# Inferring the ion-energy spread from the loss of etch yield

## Data and question

I have two series of etch yields for $\mathrm{Cl_2^+}$ ions on silicon, counted as silicon atoms removed per incident ion. In the reference series every ion arrives with the same energy $E$. In the rf series a bias at 13.56 MHz spreads the arrival energies about the same mean $E$. The values are made for this exercise and rounded to three decimals, so what I infer from them belongs to the model below and is no measured property of silicon.

| $E$ (eV) | reference yield $Y_0$ | rf yield $Y_1$ | $D=Y_0-Y_1$ |
|---|---|---|---|
| 70 | 1.289 | 1.213 | 0.076 |
| 90 | 1.676 | 1.634 | 0.042 |
| 130 | 2.352 | 2.319 | 0.033 |
| 200 | 3.306 | 3.297 | 0.009 |
| 300 | 4.422 | 4.410 | 0.012 |

Each yield carries an independent, normally distributed error of zero mean and standard deviation $\sigma$ = 0.003, rounding included. Until the section on mismatches I take the mean energies as free of error. A number after ± is one standard deviation, carried to first order in the errors of the data.

The rf yield is the lower one in each pair. From these ten numbers I want the prefactor of the yield law, its threshold energy and the width of the energy spread, each with its error. I also want to know how closely the two series must be matched for that width to keep its meaning.

## Premises

1. An ion of energy $\varepsilon$ removes on average $A(\sqrt\varepsilon-\sqrt{E_\mathrm{th}})$ atoms if $\varepsilon\ge E_\mathrm{th}>0$, and none below. The energy is that of the whole molecular ion, and there is no etching without ions.
2. The parameters $A$ and $E_\mathrm{th}$ are the same in both series and stay constant through the rf cycle.
3. The ion flux is constant in time, and the arrival energy at bias frequency $\nu$ is $\varepsilon=E+\tfrac12W\sin\varphi$ with $\varphi=2\pi\nu t$. Thus $W$ is the full width, from the lowest energy to the highest. It is zero in the reference series and has one unknown value throughout the rf series.
4. The whole swing lies above threshold, $E-W/2\ge E_\mathrm{th}$. This condition involves the unknowns, so I check it after the fit.

With constant flux, the average over ions is a uniform average over $\varphi$, which I write $\langle\cdots\rangle$. The frequency drops out of it. By premise 4 the mean yield is

$$\bar Y=A\left(\langle\sqrt\varepsilon\rangle-\sqrt{E_\mathrm{th}}\right).\tag{1}$$

## The forward problem

I set $m=W/(2E)$, so that $\sqrt\varepsilon=\sqrt E\,\sqrt{1+m\sin\varphi}$. Premise 4 gives $m<1$, so the binomial series converges uniformly in $\varphi$ and I may average it term by term. Odd powers of $\sin\varphi$ average to zero, and $\langle\sin^{2n}\varphi\rangle=4^{-n}\binom{2n}{n}$. Hence

$$\langle\sqrt\varepsilon\rangle=\sqrt E\left(1-\sum_{n\ge1}c_nm^{2n}\right),\qquad c_n=-\binom{1/2}{2n}\binom{2n}{n}4^{-n}.\tag{2}$$

The first coefficient is $c_1=\tfrac18\cdot\tfrac12=\tfrac1{16}$, and $m^2/16=W^2/(64E^2)$. To second order in the width, the yield therefore falls below its unmodulated value $Y_0=A(\sqrt E-\sqrt{E_\mathrm{th}})$ by

$$Y_0-\bar Y\simeq\frac{AW^2}{64E^{3/2}}.\tag{3}$$

The threshold cancels in this difference. It returns in the fractional loss $f=(Y_0-\bar Y)/Y_0$, whose second-order value is

$$f_2=\frac{W^2}{64E^2}\,\frac{\sqrt E}{\sqrt E-\sqrt{E_\mathrm{th}}}.\tag{4}$$

I need to know what the truncation leaves out. On going from $n$ to $n+1$, the binomial coefficient of the square root is multiplied by $(16n^2-1)/[4(2n+1)(2n+2)]$ and the average of the sine power by $(2n+1)/(2n+2)$. Their product is

$$\frac{c_{n+1}}{c_n}=\frac{16n^2-1}{16(n+1)^2},$$

which lies between zero and one for $n\ge1$. All the $c_n$ are therefore positive and decreasing, with $c_2/c_1=15/64$. Keeping the $c_2$ term and dropping the rest gives a lower bound on the loss. Replacing each later coefficient by $c_2$ gives a geometric series and an upper bound:

$$1+\frac{15m^2}{64}<\frac{f}{f_2}<1+\frac{15m^2}{64(1-m^2)},\qquad 0<m<1.\tag{5}$$

## Inversion at second order

Equation (3) makes the inverse problem linear. I choose the energy scale $E_*$ = 100 eV and define

$$z_i=\frac{E_i}{E_*},\qquad w=\frac{W}{E_*},\qquad u_i=\sqrt{z_i},\qquad x_i=z_i^{-3/2},$$

where $i$ counts the five energies in rising order. The model for the two series is then

$$Y_{0i}=p_1u_i-p_2,\qquad Y_{1i}=p_1u_i-p_2-p_3x_i,\tag{6}$$

with $p_1=A\sqrt{E_*}$, $p_2=A\sqrt{E_\mathrm{th}}$ and $p_3=p_1w^2/64$. Once these three are known, I recover the physical parameters from

$$A=\frac{p_1}{\sqrt{E_*}},\qquad E_\mathrm{th}=E_*\left(\frac{p_2}{p_1}\right)^2,\qquad W=8E_*\sqrt{\frac{p_3}{p_1}}.\tag{7}$$

I minimise $\chi^2$, the sum of the ten squared residuals divided by $\sigma^2$. The pairing lets me do this by hand. I take the differences $D_i=Y_{0i}-Y_{1i}$ and the means $M_i=(Y_{0i}+Y_{1i})/2$ as components of five-vectors, and write $\mathbf 1$ for the vector of ones. The identity $a^2+b^2=\tfrac12(a-b)^2+\tfrac12(a+b)^2$, applied to each pair of residuals, gives

$$\sigma^2\chi^2=\tfrac12\left|\mathbf D-p_3\mathbf x\right|^2+2\left|\mathbf M+\tfrac12p_3\mathbf x-p_1\mathbf u+p_2\mathbf 1\right|^2.$$

For fixed $p_3$, the best $p_1$ and $-p_2$ are the slope and intercept of a straight line fitted to $\mathbf M+\tfrac12p_3\mathbf x$ against $\mathbf u$. That fit leaves the part of the vector perpendicular to $\mathbf 1$ and $\mathbf u$, which I mark by $\perp$. With bars on $u$ and $x$ for means over the five energies,

$$x_{\perp i}=x_i-\bar x-\kappa(u_i-\bar u),\qquad \kappa=\frac{\sum_i(u_i-\bar u)x_i}{\sum_i(u_i-\bar u)^2}.$$

The second term of $\sigma^2\chi^2$ becomes $2|\mathbf M_\perp+\tfrac12p_3\mathbf x_\perp|^2$. Setting the derivative with respect to $p_3$ to zero, and using $\mathbf x_\perp\cdot\mathbf M_\perp=\mathbf x_\perp\cdot\mathbf M$, I get

$$p_3=\frac{\mathbf x\cdot\mathbf D-2\,\mathbf x_\perp\cdot\mathbf M}{|\mathbf x|^2+|\mathbf x_\perp|^2}.\tag{8}$$

The first term in the numerator reads the width from the gap between the series. The second reads it from the curvature of the pair means when they are taken as a function of $\sqrt E$.

For my energies $|\mathbf x|^2$ = 4.90 and $|\mathbf x_\perp|^2$ = 0.217. The data give $p_3$ = 0.0423, and the straight-line fit then gives $p_1$ = 3.499 and $p_2$ = 1.640.

## How the errors carry through

Each $D_i$ has variance $2\sigma^2$ and each $M_i$ has variance $\sigma^2/2$. They are uncorrelated, because their covariance is half the difference of the two equal variances in the pair. The numerator of (8) thus has variance $2\sigma^2(|\mathbf x|^2+|\mathbf x_\perp|^2)$, and

$$\sigma_{p_3}^2=\frac{2\sigma^2}{|\mathbf x|^2+|\mathbf x_\perp|^2}.\tag{9}$$

This gives $\sigma_{p_3}$ = 0.0019, so the fitted $p_3$ stands 23 standard errors above zero.

To carry errors through (7) I also need the correlations. I stack the ten yields in a vector $\mathbf y$, reference series first, and write (6) as $\mathbf y=X\mathbf p$. The rows of $X$ are $(u_i,-1,0)$ for the reference series and $(u_i,-1,-x_i)$ for the rf series. The least-squares solution is linear in the data, so a change $\delta\mathbf y$ produces

$$\delta\mathbf p=(X^\mathsf TX)^{-1}X^\mathsf T\delta\mathbf y.$$

The covariance of the data is $\sigma^2$ times the unit matrix, so that of the parameters is

$$C=\sigma^2(X^\mathsf TX)^{-1}.\tag{10}$$

Its element $C_{33}$ reproduces (9). Logarithmic differentiation of (7) gives

$$\frac{\delta A}{A}=\frac{\delta p_1}{p_1},\qquad \frac{\delta E_\mathrm{th}}{E_\mathrm{th}}=2\left(\frac{\delta p_2}{p_2}-\frac{\delta p_1}{p_1}\right),\qquad \frac{\delta W}{W}=\frac12\left(\frac{\delta p_3}{p_3}-\frac{\delta p_1}{p_1}\right).\tag{11}$$

Any quantity whose change is $\mathbf b\cdot\delta\mathbf p$ has variance $\mathbf b^\mathsf TC\,\mathbf b$. For the width this reads

$$\left(\frac{\sigma_W}{W}\right)^2=\frac14\left(\frac{C_{33}}{p_3^2}-\frac{2C_{13}}{p_1p_3}+\frac{C_{11}}{p_1^2}\right).$$

The second-order estimates are $A$ = 0.3499 ± 0.0003 eV$^{-1/2}$, $E_\mathrm{th}$ = 21.96 ± 0.08 eV and $W$ = 88.0 ± 2.0 eV.

The error of $p_3$ dominates that of the width. Keeping its term alone gives

$$\sigma_W\simeq\frac{32E_*^2\,\sigma_{p_3}}{p_1W},$$

which is 1.95 eV against 1.97 eV from the whole covariance. Since (9) does not contain $W$, halving the width doubles this absolute error. The width at which $p_3$ equals twice its standard error is $8E_*\sqrt{2\sigma_{p_3}/p_1}$ = 26 eV. At these energies and this noise, a narrower spread would give an expected $p_3$ within two standard errors of zero.

## What the reference series contributes

With the rf series alone, the straight line in $\mathbf u$ absorbs everything in $\mathbf x$ except $\mathbf x_\perp$. The estimate becomes $p_3=-\mathbf x_\perp\cdot\mathbf Y_1/|\mathbf x_\perp|^2$, with standard error $\sigma/|\mathbf x_\perp|$. That is 3.4 times the error in (9).

The absorbed part biases the other two parameters if I ignore the spread altogether. By (6), a straight line fitted to error-free rf yields is

$$p_1u-p_2-p_3\left[\bar x+\kappa(u-\bar u)\right].$$

Because $x$ falls as $u$ rises, $\kappa$ is negative, and the fitted slope $p_1-\kappa p_3$ exceeds $p_1$. At the true threshold $u=p_2/p_1$, which lies below $\bar u$, the square bracket is positive. The fitted line is still negative there, so it crosses zero at a higher energy.

Fitting the unmodulated law to my rf column gives an apparent prefactor of 0.3565 eV$^{-1/2}$ and an apparent threshold of 24.2 eV. Both lie above the joint estimates, as this argument requires.

## Removing the truncation bias

The second-order width implies $m$ = 0.63 at the lowest energy. There (5) puts the loss between 9.3 % and 15 % above its second-order value. Even the lower figure exceeds the relative error of $p_3$, which is 4.4 %, so I repeat the fit with the full average.

The substitution $\varphi=\pi/2-2\psi$ turns $z+\tfrac12w\sin\varphi$ into $z_+(1-k^2\sin^2\psi)$, where $z_+=z+w/2$ and $k^2=w/z_+$. I use the complete elliptic integrals

$$\mathcal E(k^2)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\psi}\;d\psi,\qquad \mathcal K(k^2)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-k^2\sin^2\psi}}.$$

In terms of them, the two averages I need are

$$R=\left\langle\left(z+\tfrac12w\sin\varphi\right)^{1/2}\right\rangle=\frac2\pi\sqrt{z_+}\,\mathcal E(k^2),\qquad Q=\left\langle\left(z+\tfrac12w\sin\varphi\right)^{-1/2}\right\rangle=\frac{2\,\mathcal K(k^2)}{\pi\sqrt{z_+}}.\tag{12}$$

I differentiate under the average. In the derivative with respect to $w$ I write $\tfrac12w\sin\varphi$ as $(z+\tfrac12w\sin\varphi)-z$, which gives

$$\frac{\partial R}{\partial z}=\frac Q2,\qquad \frac{\partial R}{\partial w}=\frac{R-zQ}{2w}.\tag{13}$$

By (1) the rf model is now $Y_{1i}=p_1R_i-p_2$, with $R_i=R(z_i,w)$. For fixed $w$ the whole fit is again a straight line, this time of $\mathbf y$ against the ten-vector $\mathbf r=(u_1,\dots,u_5,R_1,\dots,R_5)$. With bars now for means over ten entries and $S_{ab}=\sum_j(a_j-\bar a)(b_j-\bar b)$, it gives

$$p_1=\frac{S_{ry}}{S_{rr}},\qquad p_2=p_1\bar r-\bar y,\qquad \sigma^2\chi^2(w)=S_{yy}-\frac{S_{ry}^2}{S_{rr}}.$$

I minimise this function of one variable for widths between 30 and 95 eV.

For the errors I linearise the model in $(p_1,p_2,w)$ about the minimum. The Jacobian $J$ has rows $(u_i,-1,0)$ for the reference series and $(R_i,-1,p_1\,\partial R_i/\partial w)$ for the rf series. It takes the place of $X$:

$$(\delta p_1,\delta p_2,\delta w)^\mathsf T=(J^\mathsf TJ)^{-1}J^\mathsf T\delta\mathbf y,\qquad C=\sigma^2(J^\mathsf TJ)^{-1}.\tag{14}$$

The errors of $A$ and $E_\mathrm{th}$ follow from the first two relations in (11), and now $\sigma_W=E_*\sqrt{C_{33}}$.

| quantity | second-order fit | fit with the full average |
|---|---|---|
| $A$ (eV$^{-1/2}$) | 0.3499 ± 0.0003 | 0.3498 ± 0.0003 |
| $E_\mathrm{th}$ (eV) | 21.96 ± 0.08 | 21.96 ± 0.08 |
| $W$ (eV) | 88.0 ± 2.0 | 84.5 ± 1.7 |
| $\chi^2$ | 8.0 | 7.1 |

I adopt the last column. The prefactor and threshold move by less than their standard errors. The width drops by 3.5 eV, which is 2.0 of its standard errors.

The direction follows from (5): the second-order formula understates the loss, so it needs too large a width to reproduce a given gap. For a single pair with known $A$, the width would be too large by the factor $\sqrt{f/f_2}$. At the adopted width this factor runs from 1.002 at the highest energy to 1.050 at the lowest. The ratio of my two fitted widths, 1.041, lies between these values.

Ten data and three parameters leave seven degrees of freedom, for which $\chi^2$ has mean 7 and standard deviation $\sqrt{14}$. Both fits lie within one standard deviation of that mean. The size of $\chi^2$ would therefore not have warned me of the bias that (5) revealed.

Now I can check premise 4. The margin at the lowest energy is $E_1-W/2-E_\mathrm{th}$, and its change is $-\delta W/2-\delta E_\mathrm{th}$. With the covariance (14) it comes to 5.8 ± 0.8 eV. It is positive by more than five standard errors, so the solution is consistent with the premise under which I derived it.

## Mismatches between the two series

Equation (14) carries any small change of the data into the parameters, including one shared by all the rf runs. I consider two such changes.

**A scale error.** Suppose all the rf yields are multiplied by $1+g$, through a wrong normalisation of the ion flux. Then $\delta\mathbf y$ has zeros for the reference series and $g(p_1R_i-p_2)$ for the rf series. The inferred width changes by -12.8 eV per percent of $g$, to first order. The sign is negative because raised rf yields close part of the gap. A scale error of 0.13 % moves the width by one standard error.

**An energy offset.** Suppose the true mean energy in each rf run is $E+\Delta$, at unchanged width. By (13) the rf entries of $\delta\mathbf y$ are $p_1Q_i\Delta/(2E_*)$. Equation (14) then gives $\delta W/\Delta$ = -13.9, so an offset of 0.12 eV moves the width by one standard error.

Equation (3) shows where this amplification comes from. An offset changes the unmodulated yield by $A\Delta/(2\sqrt E)$. At a single energy it therefore imitates the whole second-order loss when

$$\Delta=-\frac{W^2}{32E}.$$

At my lowest energy the spread of 84.5 eV acts, to this order, like a lowering of the mean energy by 3.2 eV.

If I cannot match the series this closely, I can make $g$ or $\Delta$ further unknowns. Each adds its vector $\partial\mathbf y/\partial g$ or $\partial\mathbf y/\partial\Delta$ to $J$ as a new column. I evaluate the enlarged covariance at the adopted parameters, with $g=\Delta=0$:

| further unknowns | $\sigma_W$ (eV) |
|---|---|
| none | 1.7 |
| $g$ | 2.0 |
| $\Delta$ | 4.3 |
| $g$ and $\Delta$ | 7.6 |

The scale column grows with $E$, whereas the offset column and the width column both shrink in magnitude. Freeing the offset costs more precision than freeing the scale. If I can fix one of the two independently, I gain more by fixing the mean energy.

The value of $W$ also rests on the sinusoid of premise 3. For any distribution above threshold with mean $E$ and variance $s^2$, the Taylor expansion of the square root gives a second-order loss $As^2/(8E^{3/2})$. The sinusoid has $s^2=W^2/8$, which returns (3). At second order the data thus determine $s$, here 31.1 eV, and leave the shape open. Two equally weighted energies have a full width $2s$ = 62.2 eV at this variance. The lower one, $E-s$, lies above threshold at all five mean energies, so this distribution would give the same second-order fit.

## The loss at the inferred parameters

I finally compare the fractional loss in the data, $1-Y_1/Y_0$, with the model. The independent errors of the two yields give this fraction the standard error $\sigma\sqrt{Y_0^2+Y_1^2}/Y_0^2$. Both model columns use the adopted parameters: $f_2$ comes from (4), and the full loss is $f=(u_i-R_i)/(u_i-p_2/p_1)$.

| $E$ (eV) | $m$ | data (%) | $f_2$ (%) | $f$ (%) |
|---|---|---|---|---|
| 70 | 0.60 | 5.90 ± 0.32 | 5.18 | 5.71 |
| 90 | 0.47 | 2.51 ± 0.25 | 2.72 | 2.88 |
| 130 | 0.33 | 1.40 ± 0.18 | 1.12 | 1.15 |
| 200 | 0.21 | 0.27 ± 0.13 | 0.42 | 0.42 |
| 300 | 0.14 | 0.27 ± 0.10 | 0.17 | 0.17 |

At fixed width both factors in (4) grow as the mean energy falls. At the lowest energy the spread lowers $\langle\sqrt\varepsilon\rangle$ by 2.28 % at second order. The threshold factor, 2.27, raises this to a yield loss of 5.18 %, and the higher terms of (2) bring it to 5.71 %.

The loss climbs steeply as the mean energy falls, and the full loss $f$ rises visibly above its second-order value $f_2$ only at the low-energy end. Both curves use the adopted $W$ = 84.5 eV and $E_\mathrm{th}$ = 21.96 eV, and they stop just above $E$ = 64.2 eV, below which premise 4 fails. The points are the data, with the errors listed in the table.

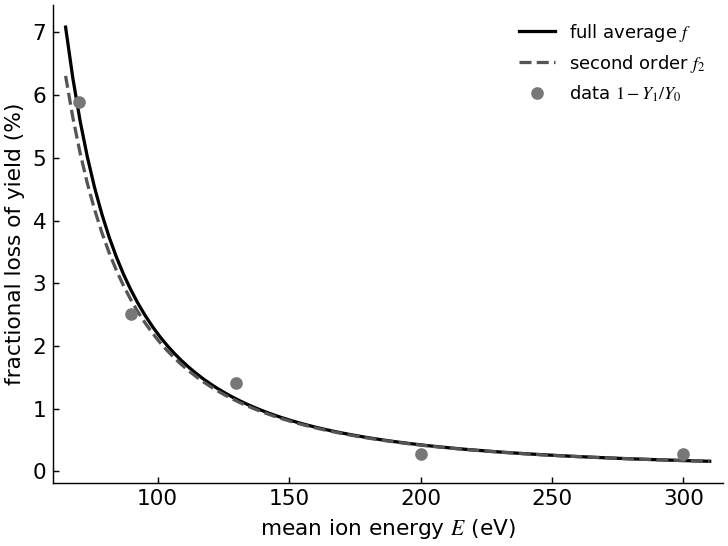

